Schrieffer–Wolff transformation as the unique direct rotation

1. Premises and conventions

All operators act on a complex Hilbert space of finite dimension N. The operator norm ‖X‖ is the largest singular value of X. For a normal operator, one that commutes with its adjoint, it equals the largest modulus of an eigenvalue. The Frobenius norm is ‖X‖_F = [Tr(X†X)]^(1/2). Both norms are unchanged when X is multiplied by a unitary on either side.

A function of a normal operator is defined by applying the function to the eigenvalues in an orthonormal eigenbasis. Square roots and logarithms are taken on the principal branch: for −π < φ < π, the square root of exp(iφ) is exp(iφ/2) and its logarithm is iφ.

Let P₀ and P be orthogonal projectors, with complements Q₀ = 1 − P₀ and Q = 1 − P. Define

R₀ = 2P₀ − 1,  R = 2P − 1,  D = P − P₀ = (R − R₀)/2.

The reflections R₀ and R are Hermitian and square to 1, so they are unitary.

Blocks refer to P₀ and Q₀. The block-diagonal part of X is P₀XP₀ + Q₀XQ₀ = (X + R₀XR₀)/2, and its block off-diagonal part is P₀XQ₀ + Q₀XP₀ = (X − R₀XR₀)/2. An operator is therefore block diagonal when it commutes with R₀ and block off-diagonal when it anticommutes with R₀. A unitary W is said to map P to P₀ if WPW† = P₀, so that W carries the range of P onto the range of P₀.

In the perturbation problem, H = H₀ + V with H₀ and V Hermitian and v = ‖V‖. The zero of energy is chosen so that m eigenvalues of H₀, counted with multiplicity, lie in an interval [−w, w], with 0 < m < N. All other eigenvalues of H₀ have modulus at least w + Δ, where Δ > 0 is the gap. In this problem P₀ is the spectral projector of H₀ for the m selected eigenvalues.

2. Statement

(a) Gap condition. If v < Δ/2, then H has m eigenvalues in [−w − v, w + v], separated from the rest of its spectrum, and their spectral projector P obeys

‖P − P₀‖ ≤ v/(Δ − v) < 1.  (1)

Parts (b) to (d) hold for any two orthogonal projectors with ‖P − P₀‖ < 1, whether or not they come from (a).

(b) Direct rotation. The operator

U = (R₀R)^(1/2) = (P₀P + Q₀Q)[1 − (P − P₀)²]^(−1/2)  (2)

is well defined and unitary, and it maps P to P₀. It is called the direct rotation.

(c) Unique generator. There is one and only one anti-Hermitian, block off-diagonal S with ‖S‖ < π/2 for which exp(S) maps P to P₀. It satisfies

exp(S) = U,  S = ½ log(R₀R),  ‖S‖ = arcsin ‖P − P₀‖.  (3)

(d) Least distance from the identity. Put C = (1 − D²)^(1/2). Every unitary W that maps P to P₀ obeys

‖W − 1‖_F² = ‖U − 1‖_F² + ‖(W − U)C^(1/2)‖_F².  (4)

Among all these unitaries, U is the unique one closest to the identity in the Frobenius norm.

(e) Effective Hamiltonian. If ‖P − P₀‖ < 1 and P commutes with H, then UHU† is block diagonal. The operator

H_eff = P₀UHU†P₀,  (5)

acting on the range of P₀, has the eigenvalues that H has on the range of P. Under the premises of (a), the Schrieffer–Wolff series, defined by removing the off-diagonal blocks of H₀ + λV order by order in λ with a block off-diagonal generator, is the Taylor series of the S in (3).

3. Proof of (a)

By Weyl's inequality for Hermitian matrices, the k-th eigenvalue of H in ascending order differs from the k-th eigenvalue of H₀ by at most v. Hence m eigenvalues of H have modulus at most w + v, and the others have modulus at least w + Δ − v. The two groups are disjoint because v < Δ/2. This defines P and shows that it has rank m.

Put X = QP₀. Since Q commutes with H and P₀ commutes with H₀,

HX − XH₀ = Q(H − H₀)P₀ = QVP₀.

Every vector Xψ lies in the range of Q, where the eigenvalues of H have modulus at least w + Δ − v. Thus ‖HX‖ ≥ (w + Δ − v)‖X‖. On the other hand XH₀ = X(H₀P₀) and ‖H₀P₀‖ ≤ w, so ‖XH₀‖ ≤ w‖X‖. The triangle inequality gives

v ≥ ‖QVP₀‖ ≥ ‖HX‖ − ‖XH₀‖ ≥ (Δ − v)‖X‖.

For Y = Q₀P the corresponding identity is H₀Y − YH = −Q₀VP. Here ‖H₀Y‖ ≥ (w + Δ)‖Y‖ and ‖YH‖ ≤ (w + v)‖Y‖, so again v ≥ (Δ − v)‖Y‖. Both ‖X‖ and ‖Y‖ are therefore at most κ = v/(Δ − v).

Now write D = PQ₀ − QP₀ = Y†Q₀ − XP₀. The two terms have orthogonal ranges, one inside the range of P and the other inside that of Q. For any vector ψ,

‖Dψ‖² = ‖Y†Q₀ψ‖² + ‖XP₀ψ‖² ≤ κ²(‖Q₀ψ‖² + ‖P₀ψ‖²) = κ²‖ψ‖².

So ‖D‖ ≤ κ, and κ < 1 is equivalent to v < Δ/2. This proves (1).

The factor 1/2 cannot be raised if P is to belong to the levels that keep their places in the ascending order. For H₀ = diag(0, Δ) and V = diag(v, −v) with v > Δ/2, the lower eigenvector of H is the upper eigenvector of H₀. The projectors on the two lower levels then have ‖P − P₀‖ = 1.

4. Proof of (b)

Introduce the unitary T = R₀R, whose adjoint is T† = RR₀, and the operator A = P₀P + Q₀Q. Substituting P₀ = (1 + R₀)/2, Q₀ = (1 − R₀)/2 and the same forms for P and Q cancels the terms linear in the reflections:

A = (1 + T)/2.

Squaring D = (R − R₀)/2 gives

D² = (2 − T − T†)/4.

Since T commutes with T†, it follows that

A†A = AA† = (2 + T + T†)/4 = 1 − D².  (6)

Thus A and D² are both functions of T. By the spectral theorem, T has an orthonormal eigenbasis ψ₁, …, ψ_N. Write its eigenvalues as exp(2iθⱼ) with −π/2 < θⱼ ≤ π/2. On ψⱼ the operator D² has the eigenvalue (1 − cos 2θⱼ)/2 = sin²θⱼ. As D is Hermitian,

‖D‖ = max |sin θⱼ|.  (7)

The premise ‖D‖ < 1 therefore excludes θⱼ = π/2. The number −1 is not an eigenvalue of T, and the principal square root and logarithm of T exist.

On ψⱼ the operator C = (1 − D²)^(1/2) has the eigenvalue cos θⱼ > 0, so C is invertible. The eigenvalue of A on the same vector is

[1 + exp(2iθⱼ)]/2 = exp(iθⱼ) cos θⱼ.

Hence AC⁻¹ has the eigenvalue exp(iθⱼ), which is the principal square root of exp(2iθⱼ). The two expressions in (2) agree on a basis and are equal. Their common value U has an orthonormal eigenbasis with eigenvalues of modulus 1, so it is unitary, and it commutes with C.

It remains to show that U maps P to P₀. From QP = 0 and P₀Q₀ = 0,

AP = P₀P = P₀A,

and the adjoint of this relation is PA† = A†P₀. Together they give A†AP = A†P₀A = PA†A. By (6), P commutes with C², and so with its function C⁻¹. Then

UP = AC⁻¹P = APC⁻¹ = P₀AC⁻¹ = P₀U,

which is UPU† = P₀.

5. Proof of (c)

Existence. Define S by Sψⱼ = iθⱼψⱼ, that is, S = ½ log T. This operator is anti-Hermitian and exp(S) = U. Its norm is max |θⱼ|, which by (7) equals arcsin ‖D‖ and is less than π/2.

From R₀² = 1 follows TR₀ = R₀RR₀ = R₀T†. Applied to an eigenvector, this gives

T(R₀ψⱼ) = exp(−2iθⱼ) R₀ψⱼ.

The angle −θⱼ also lies strictly between −π/2 and π/2, so the principal logarithm yields

SR₀ψⱼ = −iθⱼR₀ψⱼ = −R₀Sψⱼ.

Thus S anticommutes with R₀ on a basis, and S is block off-diagonal.

Uniqueness. Let S′ be anti-Hermitian and block off-diagonal, with ‖S′‖ < π/2 and exp(S′)P exp(−S′) = P₀. The last condition is the same as R = exp(−S′)R₀ exp(S′). Because S′ anticommutes with R₀, the power series of the exponential gives exp(−S′)R₀ = R₀ exp(S′). Therefore R = R₀ exp(2S′), or

exp(2S′) = R₀R = T.

The operator 2S′ is normal, with eigenvalues iφ where −π < φ < π. For these the principal logarithm inverts the exponential. Hence 2S′ = log T and S′ = S, which completes the proof of (3).

The same construction shows how U acts. For θⱼ > 0 the vectors ψⱼ and R₀ψⱼ belong to different eigenvalues of T and are orthogonal. The orthonormal combinations

uⱼ = (ψⱼ + R₀ψⱼ)/√2,  uⱼ′ = i(ψⱼ − R₀ψⱼ)/√2

lie in the ranges of P₀ and Q₀ respectively, and they obey Suⱼ = θⱼuⱼ′ and Suⱼ′ = −θⱼuⱼ. So U rotates the plane they span through the acute angle θⱼ. It takes the vector cos θⱼ uⱼ − sin θⱼ uⱼ′, which lies in the range of P, to uⱼ. These planes are mutually orthogonal and span all eigenvectors of T with nonzero angle. On the remaining subspace D = 0 and U = 1.

6. Proof of (d)

Let W be any unitary that maps P to P₀, and put Z = WU†. Then ZP₀Z† = WPW† = P₀, so Z is a block-diagonal unitary. Conversely, ZU maps P to P₀ for every block-diagonal unitary Z. The operators to be compared are therefore the products W = ZU.

For any unitary W,

‖W − 1‖_F² = Tr(2 − W − W†) = 2N − 2 Re Tr W.  (8)

Split U = cosh S + sinh S. The even part has the eigenvalues cos θⱼ on the vectors ψⱼ, so cosh S = C. The odd part anticommutes with R₀, because every odd power of S does. The product Z sinh S is then block off-diagonal and has zero trace. Consequently Tr W = Tr(ZC), and in particular Tr U = Tr C. Subtracting (8) for U from (8) for W gives

‖W − 1‖_F² − ‖U − 1‖_F² = Tr[(2 − Z − Z†)C].

Since 2 − Z − Z† = (Z − 1)†(Z − 1), the cyclic property of the trace turns the right side into ‖(Z − 1)C^(1/2)‖_F². As U commutes with C,

(Z − 1)C^(1/2) = (W − U)C^(1/2)U†,

and the unitary factor U† does not change the norm. This proves (4).

The smallest eigenvalue of C is (1 − ‖D‖²)^(1/2) > 0. The last term of (4) is therefore at least (1 − ‖D‖²)^(1/2)‖W − U‖_F², which is positive for every W ≠ U. The minimum is unique, and its value is

‖U − 1‖_F² = 2 Tr(1 − C) = 4 Σⱼ sin²(θⱼ/2),  (9)

where j runs over all N eigenvectors of T.

7. Proof of (e)

If H commutes with P, then UHU† commutes with UPU† = P₀ and is block diagonal. Let χ lie in the range of P₀, with H_eff χ = Eχ. Then U†χ lies in the range of P and satisfies HU†χ = EU†χ. Since U† maps the one range unitarily onto the other, the eigenvalues and their multiplicities agree.

Now replace V by λV, with λ real and |λ|v < Δ/2. By (a), the circle |z| = w + Δ/2 meets no eigenvalue of H₀ + λV and encloses the m selected ones. The Riesz formula, with this circle traversed counterclockwise, reads

P(λ) = (2πi)⁻¹ ∮ (z − H₀ − λV)⁻¹ dz

and shows that P(λ) is analytic in λ. The spectrum of R₀R(λ) avoids the negative real axis, so S(λ) = ½ log[R₀R(λ)] is analytic too. It vanishes at λ = 0, and near that point

S(λ) = λS₁ + λ²S₂ + …,

with every coefficient anti-Hermitian and block off-diagonal. The commutator expansion of exp(S)(H₀ + λV)exp(−S) is

H₀ + λ(V + [S₁, H₀]) + λ²([S₂, H₀] + [S₁, V] + ½[S₁, [S₁, H₀]]) + ….

Its block off-diagonal part vanishes at every order. At order p this condition fixes [Sₚ, H₀] in terms of V, H₀ and the earlier coefficients. Take an eigenbasis of H₀ in which i and j label states in the range of P₀ and k labels states in the range of Q₀. Then

⟨i|[Sₚ, H₀]|k⟩ = (Eₖ − Eᵢ)⟨i|Sₚ|k⟩,

with |Eₖ − Eᵢ| ≥ Δ. Each Sₚ is thus determined uniquely by its predecessors. The order-by-order construction solves these same equations, so it produces the Taylor coefficients of S(λ). This proves (e).

Let V_od be the block off-diagonal part of V. The first-order condition [S₁, H₀] = −V_od gives

⟨i|S₁|k⟩ = Vᵢₖ/(Eᵢ − Eₖ).  (10)

The block-diagonal part of the second-order term is [S₁, V_od] − ½[S₁, V_od] = ½[S₁, V_od]. Inserting (10) yields

⟨i|H_eff|j⟩ = ⟨i|H₀ + λV|j⟩ + (λ²/2) Σₖ VᵢₖVₖⱼ[1/(Eᵢ − Eₖ) + 1/(Eⱼ − Eₖ)] + O(λ³).  (11)

8. Illustration: Jaynes–Cummings doublets

Model a superconducting qubit as a two-level system with ground state |↓⟩, excited state |↑⟩ and operators σ₊ = |↑⟩⟨↓| and σ₋ = |↓⟩⟨↑|. Model the resonator as one mode with annihilation operator a. The Hamiltonian is taken to be

H₀ = ħω_r a†a + ħω_q σ₊σ₋,  V = ħg(aσ₊ + a†σ₋),

with coupling g > 0 and detuning δ = ω_q − ω_r > 0. It conserves the excitation number a†a + σ₊σ₋. For each value n ≥ 1 of this number, the states |↓, n⟩ and |↑, n − 1⟩ span an invariant doublet, to which the theorem applies with N = 2. In this ordered basis, with matrices written row by row and energy measured from nħω_r,

H = ħδ [[0, x], [x, 1]],  x = g√n/δ.

Choose P₀ = |↓, n⟩⟨↓, n|. Then w = 0, Δ = ħδ and v = ħg√n, so x = v/Δ. The gap condition x < 1/2 becomes n < n_c, where n_c = δ²/(4g²).

Define θ = ½ arctan 2x, so that cos 2θ = 1/√(1 + 4x²) and sin 2θ = 2x/√(1 + 4x²). The Hamiltonian is then

H = (ħδ/2)[1 − √(1 + 4x²) R],  R = [[cos 2θ, −sin 2θ], [−sin 2θ, −cos 2θ]].

This R is Hermitian and squares to 1, and its eigenvalue +1 belongs to the lower level. It is therefore the reflection 2P − 1 for the projector P on that level. With R₀ = diag(1, −1), the product R₀R is the rotation through 2θ, and D² is sin²θ times the identity. Equations (2) and (3) give

U = [[cos θ, −sin θ], [sin θ, cos θ]],  S = θJ,  J = [[0, −1], [1, 0]].

On the doublet, J equals (aσ₊ − a†σ₋)/√n. Since URU† = R₀, the effective Hamiltonian (5) is the single number

ε = (ħδ/2)[1 − √(1 + 4x²)],

the shift of the level that comes from |↓, n⟩.

The expansions θ = x − 4x³/3 + … and ε = −ħδ(x² − x⁴ + …) begin with the terms given by (10) and (11). In particular, the second-order shift is ε⁽²⁾ = −ħg²n/δ. Both functions have their nearest singularities at x = ±i/2, so the series converge for n < n_c and diverge for n > n_c. Yet θ < π/4 for every n, so ‖P − P₀‖ = sin θ < 1/√2 and the direct rotation exists in every doublet. The gap condition is thus sufficient but not necessary for (b) to (d).

The unitaries that map P to P₀ are W = diag(exp(iα), exp(iβ))U with real α and β. By (8),

‖W − 1‖_F² = 4 − 2 cos θ (cos α + cos β).

This is least for W = U, where ‖U − 1‖_F = 2√2 sin(θ/2), in agreement with (9). The choice α = β = π gives W = −U = exp[(θ − π)J]. Its generator is also anti-Hermitian and block off-diagonal, but has norm π − θ > π/2. The norm condition in (c) therefore cannot be dropped.

Take the assumed model parameters ω_r/2π = 6 GHz, ω_q/2π = 7 GHz and g/2π = 100 MHz. They give δ/2π = 1 GHz and n_c = 25. The model then has the following values, with h = 2πħ.

n | v/Δ | ‖S‖ = θ (rad) | ‖P − P₀‖ | bound (1) | ε/h (MHz) | ε⁽²⁾/h (MHz)
1 | 0.100 | 0.0987 | 0.0985 | 0.111 | -9.9 | -10.0
16 | 0.400 | 0.337 | 0.331 | 0.667 | -140.3 | -160.0
100 | 1 | 0.554 | 0.526 | does not apply | -618.0 | -1000.0

The first two doublets satisfy the gap condition, and ‖P − P₀‖ lies below the bound (1) in both. For n = 16 the direct rotation is at Frobenius distance 0.475 from the identity. Reversing the sign of one row of U (α = 0, β = π) raises the distance to 2. Reversing both raises it to 2.79, with a generator of norm 2.80.

The doublet n = 100 lies beyond n_c, so its Schrieffer–Wolff series diverges. The direct rotation through 0.554 rad still diagonalises it and gives the shift ε/h = -618.0 MHz.

The excitation number n, treated as continuous, is varied in the figure at fixed g/2π = 100 MHz and δ/2π = 1 GHz, to compare the angle θ = ‖S‖ of the direct rotation with three partial sums of its Schrieffer–Wolff series in x = g√n/δ. Below n_c = 25 the higher orders follow θ more closely, whereas beyond n_c the sum of highest order soon departs furthest from it. The exact angle passes smoothly through n_c and stays below π/4.

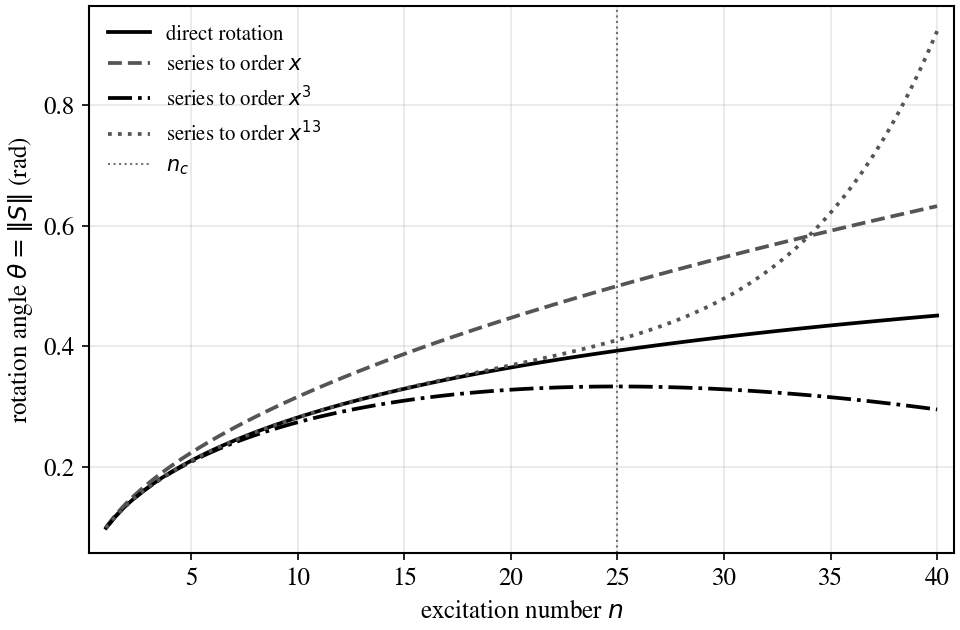

